Dear colleague,

A wafer of radius R, thickness h and density ρ rests on N equally loaded pins with spherical tips of radius R_t. Each pin carries

F = ρgπR²h/N.

The peak shear stress in the elastic contact stays below a limit τ_c if R_t exceeds

R_min = √(6F E_s²/π³) · (κ/τ_c)^(3/2).

Here E_s is the contact modulus, 1/E_s = (1−ν²)/E + (1−ν_p²)/E_p, with Young's modulus E and Poisson's ratio ν for the wafer and E_p, ν_p for the pin. The number κ is the ratio of peak shear stress to peak pressure. It depends on ν alone:

κ(ν) = max over ζ > 0 of f(ζ),
f(ζ) = ½{3/[2(1+ζ²)] − (1+ν)[1 − ζ arctan(1/ζ)]}.

At ν = 0.3 this gives κ = 0.310. Below are two derivations, a worked case and the assumptions of each route.

CONVENTIONS

The origin is the centre of the contact, r is the distance from the axis, and z is the depth into the wafer. Tension is positive and pressure p is positive in compression. "Shear stress" means half the difference between the largest and smallest principal stresses. The contact has radius a, and ζ = z/a. The two bodies approach each other by δ. The sum of their inward surface displacements is u(r). Near the axis the tip is a paraboloid, so the gap between the surfaces is

gap = r²/(2R_t) − δ + u(r).

It must vanish for r ≤ a and be positive outside.

ROUTE 1: POINT FORCES AND A TRIAL PRESSURE

Step 1. The surface displacement. Boussinesq's solution for a normal point force Q on a half-space gives the surface displacement (1−ν²)Q/(πEs) at distance s. The two bodies carry the same pressure, so their displacements add to

u = (1/πE_s) ∬ p dA/s.

Try p = p₀√(1−r²/a²). Take polar coordinates (s, φ) about the surface point at radius r. Then dA/s = ds dφ, and the integral becomes a sum over straight lines through that point. Along a line that makes the angle φ with the radius, the pressure is (p₀/a) times the height of a half-circle of squared radius a² − r² sin²φ. Its area is (π/2)(a² − r² sin²φ). Each line is counted once when φ runs from 0 to π:

∬ p dA/s = (p₀/a)(π/2) ∫₀^π (a² − r² sin²φ) dφ = (π²p₀/4a)(2a² − r²).

Hence u = πp₀(2a² − r²)/(4aE_s) for r ≤ a.

Step 2. The contact condition. A zero gap for all r ≤ a requires equal coefficients of r²:

1/(2R_t) = πp₀/(4aE_s), so a = πp₀R_t/(2E_s).

The constant terms fix δ = πap₀/(2E_s). For r > a, the lines that miss the contact contribute zero, whereas the polynomial of step 1 would count them as negative. So u lies above the continued polynomial and the gap is positive, as required.

Step 3. The load. Integration of the pressure gives

F = ∫₀^a 2πr p dr = (2π/3)p₀a².

Inserting a gives F = π³p₀³R_t²/(6E_s²), or

p₀ = [6F E_s²/(π³R_t²)]^(1/3).

Step 4. Stresses on the axis. With s² = r² + z², Boussinesq's solution also gives

σ_zz = −3Qz³/(2πs⁵),
σ_rr + σ_θθ = (Q/2π)[(1−2ν)z/s³ − 3zr²/s⁵].

The second quantity is the trace of the horizontal stresses and does not change when the horizontal axes are turned. A ring of forces makes the two horizontal stresses on the axis equal, so each is half the trace. Put Q = 2πr p dr, use r² = s² − z², and integrate:

σ_zz = −p₀I₅,
σ_xx = σ_yy = p₀[½I₅ − (1+ν)I₃],

I₅ = ∫₀^a 3z³√(1−r²/a²) r dr/s⁵,
I₃ = ∫₀^a z√(1−r²/a²) r dr/s³.

Substitute t = √(1−r²/a²) and B² = 1+ζ². The antiderivatives needed are

∫t²dt/(B²−t²)^(5/2) = t³/[3B²(B²−t²)^(3/2)],
∫t²dt/(B²−t²)^(3/2) = t/√(B²−t²) − arcsin(t/B).

Between t = 0 and t = 1 they give

I₅ = 1/(1+ζ²), I₃ = 1 − ζ arctan(1/ζ).

Step 5. The peak. The shear stress on the axis is

τ = ½(σ_xx − σ_zz) = p₀f(ζ).

It is not negative: arctan(1/ζ) > ζ/(1+ζ²) implies I₃ < I₅, and 1+ν ≤ 3/2 for 0 ≤ ν ≤ ½. At the surface f has the slope π(1+ν)/4 > 0, and f tends to zero at great depth. The maximum on the axis therefore lies below the surface, with value κp₀.

Step 6. The radius. The condition κp₀ < τ_c reads

6F E_s²κ³/(π³R_t²) < τ_c³.

Solving for R_t gives R_t > R_min, as stated at the start.

ROUTE 2: A GROWING CONTACT BUILT FROM FLAT PUNCHES

This route uses neither a trial pressure nor the point-force solution. It follows the contact as its radius b grows from 0 to a.

Step 1. One pressure wave on a half-space. Let the surface pressure be qJ₀(kr), with G the shear modulus. The displacements

2Gu_z = (q/k)[2(1−ν) + kz]e^(−kz)J₀(kr),
2Gu_r = −(q/k)[(1−2ν) − kz]e^(−kz)J₁(kr)

give, through Hooke's law,

σ_zz = −q(1+kz)e^(−kz)J₀(kr),
σ_rz = −qkz e^(−kz)J₁(kr),
σ_rr + σ_θθ = −q(1+2ν−kz)e^(−kz)J₀(kr).

These stresses satisfy both equations of equilibrium. At z = 0 the shear traction vanishes and the pressure is the prescribed one. The surface displacement is (1−ν)qJ₀/(Gk) = 2(1−ν²)qJ₀/(Ek). For the two bodies together it is 2qJ₀/(E_sk).

On the axis σ_xx is half the trace, so one wave contributes the shear stress

½(σ_xx − σ_zz) = (q/4)[(1−2ν) + 3kz]e^(−kz).

Step 2. One flat punch. Superpose waves with q = C sin(kb) dk. Two Weber integrals are needed:

∫₀^∞ sin(kb)J₀(kr)dk = 1/√(b²−r²) for r < b, and 0 for r > b;
∫₀^∞ sin(kb)J₀(kr)dk/k = π/2 for r < b, and arcsin(b/r) for r > b.

So the pressure is C/√(b²−r²) inside radius b and zero outside, with load 2πCb. The displacement inside is uniform and equals πC/E_s. This is the elastic response to a flat circular punch.

Step 3. The growth law. Once two surface points touch, they stay together. When the contact has radius b, a further approach dδ therefore raises u by the same dδ everywhere inside it. To first order in db this increment is a flat punch with

dC = (E_s/π)dδ, dF = 2E_s b dδ.

A point at radius r joins the contact when b = r. Until then each increment has raised its displacement by (2/π)arcsin(b/r)dδ. Zero gap at the moment of touching requires

(2/π) ∫₀^r (dδ/db) arcsin(b/r) db = δ(r) − r²/(2R_t).

Insert δ = cb². Since ∫₀^1 t arcsin t dt = π/8, the left side is cr²/2. The equation becomes cr²/2 = cr² − r²/(2R_t), which holds for every r with c = 1/R_t. Thus δ = b²/R_t. Before contact, (2/π)arcsin(b/r) < 1, so the gap at r shrinks steadily and stays positive until b reaches r.

Step 4. The load. With dδ = 2b db/R_t,

F = ∫₀^a (4E_s b²/R_t)db = 4E_s a³/(3R_t), so a³ = 3FR_t/(4E_s).

Step 5. The shear stress. For one punch, the integrals

∫₀^∞ sin(kb)e^(−kz)dk = b/(b²+z²),
∫₀^∞ k sin(kb)e^(−kz)dk = 2bz/(b²+z²)²

turn the wave result into

τ_punch = (C/4)[(1−2ν)b/(b²+z²) + 6bz²/(b²+z²)²].

Replace C by dC = 2E_s b db/(πR_t) and add up the whole growth:

τ = [E_s/(2πR_t)] ∫₀^a b²[(1−2ν)/(b²+z²) + 6z²/(b²+z²)²] db.

The integral equals

a{(1−2ν)[1−ζ arctan(1/ζ)] + 3ζ arctan(1/ζ) − 3ζ²/(1+ζ²)}.

Write ζ arctan(1/ζ) = 1 − [1−ζ arctan(1/ζ)] and ζ²/(1+ζ²) = 1 − 1/(1+ζ²). The brace becomes

3/(1+ζ²) − 2(1+ν)[1−ζ arctan(1/ζ)] = 4f(ζ).

Hence τ = [2E_s a/(πR_t)]f(ζ), with the maximum 2κE_s a/(πR_t).

Step 6. The radius. Cube the condition 2κE_s a/(πR_t) < τ_c and insert a³:

[8κ³E_s³/(π³R_t³)] · [3FR_t/(4E_s)] = 6F E_s²κ³/(π³R_t²) < τ_c³.

This is again R_t > R_min.

POINTS AWAY FROM THE AXIS

Both routes find the maximum along the axis. Huber's closed form of the same contact field permits a check elsewhere. Measure lengths in units of a and stresses in units of p₀, and define

m = ½{r²+z²−1 + √[(r²+z²−1)² + 4z²]}, w = z/√m,
T = √m arctan(1/√m), D = (1−2ν)(1−w³)/(3r²).

Then

σ_zz = −w³m/(m²+z²),
σ_rr = D + w³m/(m²+z²) + w[(1−ν)m/(1+m) + (1+ν)T − 2],
σ_θθ = −D − w[2ν + (1−ν)m/(1+m) − (1+ν)T],
σ_rz = −rz²√m/[(m²+z²)(1+m)].

I evaluated the largest principal shear stress on the square grid r = (i+½)/6 and z = (j+½)/6, with all integers i, j ≥ 0 for which r < 2 and z < 2, for the wafer's ν used below. At every grid point it is smaller than κ. That the axis holds the maximum over the whole wafer is a premise of the result, and this scan supports it at the sampled points.

The shear stress resolved on any slip plane and direction cannot exceed the largest principal shear stress. So R_t > R_min also keeps every resolved shear stress of this contact field below τ_c.

FOUR PINS AT 1000 °C

Take a wafer of diameter 200 mm and thickness 0.725 mm on N = 4 pins, with g = 9.81 m/s². The density is assumed to be 2300 kg/m³. The silicon carbide pins are represented by a model solid with assumed E_p = 400 GPa and ν_p = 0.2. The shear limit at this temperature is assumed to be τ_c = 20 MPa.

For silicon, the compiled elastic constants are C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa (Oses 2018, temperature not stated). The model keeps these values at 1000 °C and replaces the crystal by an isotropic solid with the Hill average:

B_H = (C₁₁+2C₁₂)/3,
G_V = (C₁₁−C₁₂+3C₄₄)/5,
G_R = 5(C₁₁−C₁₂)C₄₄/[4C₄₄+3(C₁₁−C₁₂)],
G = (G_V+G_R)/2,
E = 9B_H G/(3B_H+G), ν = (3B_H−2G)/[2(3B_H+G)].

The results are:

Young's modulus of the wafer: E = 163 GPa
Poisson's ratio of the wafer: ν = 0.223
contact modulus: E_s = 121 GPa
load per pin: F = 0.128 N
shear ratio: κ = 0.328, at depth 0.455a
smallest tip radius: R_min = 40.2 mm
peak pressure at R_min: p₀ = 61.0 MPa
contact radius at R_min: a = 31.7 µm

The shear ratio is larger here than at ν = 0.3, because f falls as ν rises: ∂f/∂ν = −½[1−ζ arctan(1/ζ)] < 0.

At a fixed load the peak shear stress varies as R_t^(−2/3). A tip of radius 10 mm would therefore produce τ_c(R_min/R_t)^(2/3) = 50.5 MPa in this model, which is above the assumed limit. Eight equally loaded pins instead of four halve F and lower R_min by the factor √2, to 28.4 mm. Halving τ_c raises R_min by the factor 2√2. These radii belong to the model, since they rest on the assumed τ_c, density and pin constants.

The plot below shows the shear stress on the axis against depth for tips of radius 10 mm, R_min and 100 mm, with the load per pin held at 0.128 N and the elastic constants at the values above. At R_min the curve just touches τ_c, at a depth of 14.4 µm. The sharper tip exceeds the limit and has its peak closer to the surface, while the blunter one stays below the limit at every depth.

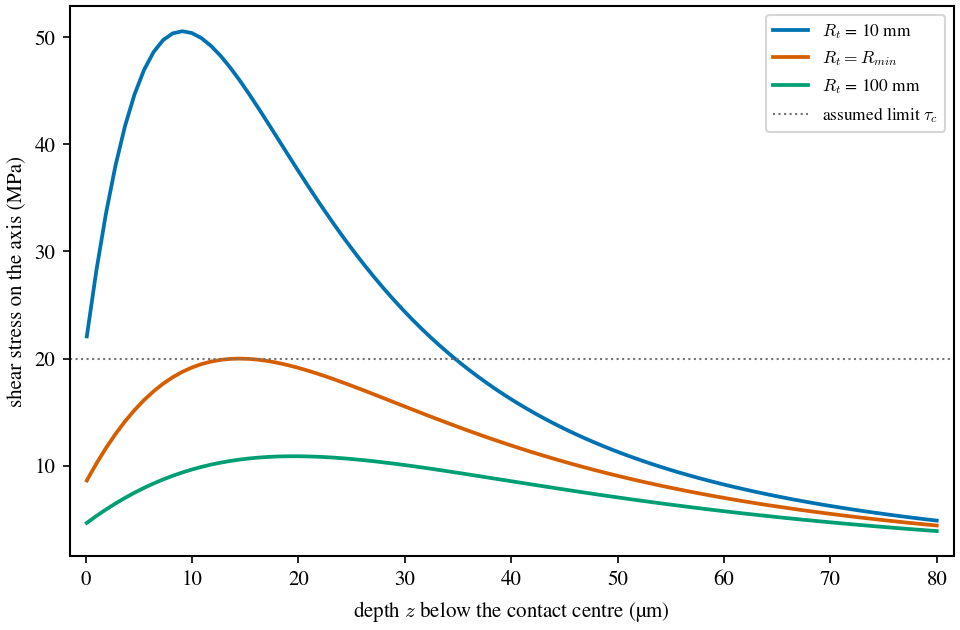

WHAT EACH ROUTE ASSUMES

Shared premises:
– Both bodies are linear elastic and isotropic, with 0 ≤ ν ≤ ½ for the wafer.
– The contact is smooth and frictionless.
– The contact radius is small compared with R_t and h, so that the tip is a paraboloid and each body is a half-space. In the worked case a/h = 0.044.
– The pins share the weight equally, and the load is static.
– The contact field is the whole stress. Bending under the wafer's weight, thermal stress and residual stress are set to zero. If they are present, their stress tensors must be added before the shear stress is compared with τ_c.

Route 1 takes Boussinesq's point-force solution as known and starts from a trial pressure. The contact conditions then justify the trial: the gap is zero inside and positive outside. It treats the final state alone and needs no loading history.

Route 2 takes the two Weber integrals as known and verifies its half-space waves through equilibrium and the surface tractions. It assumes a contact that grows steadily from a point, with touching points that stay together in the normal direction. The pressure distribution is not assumed: the growth law determines it.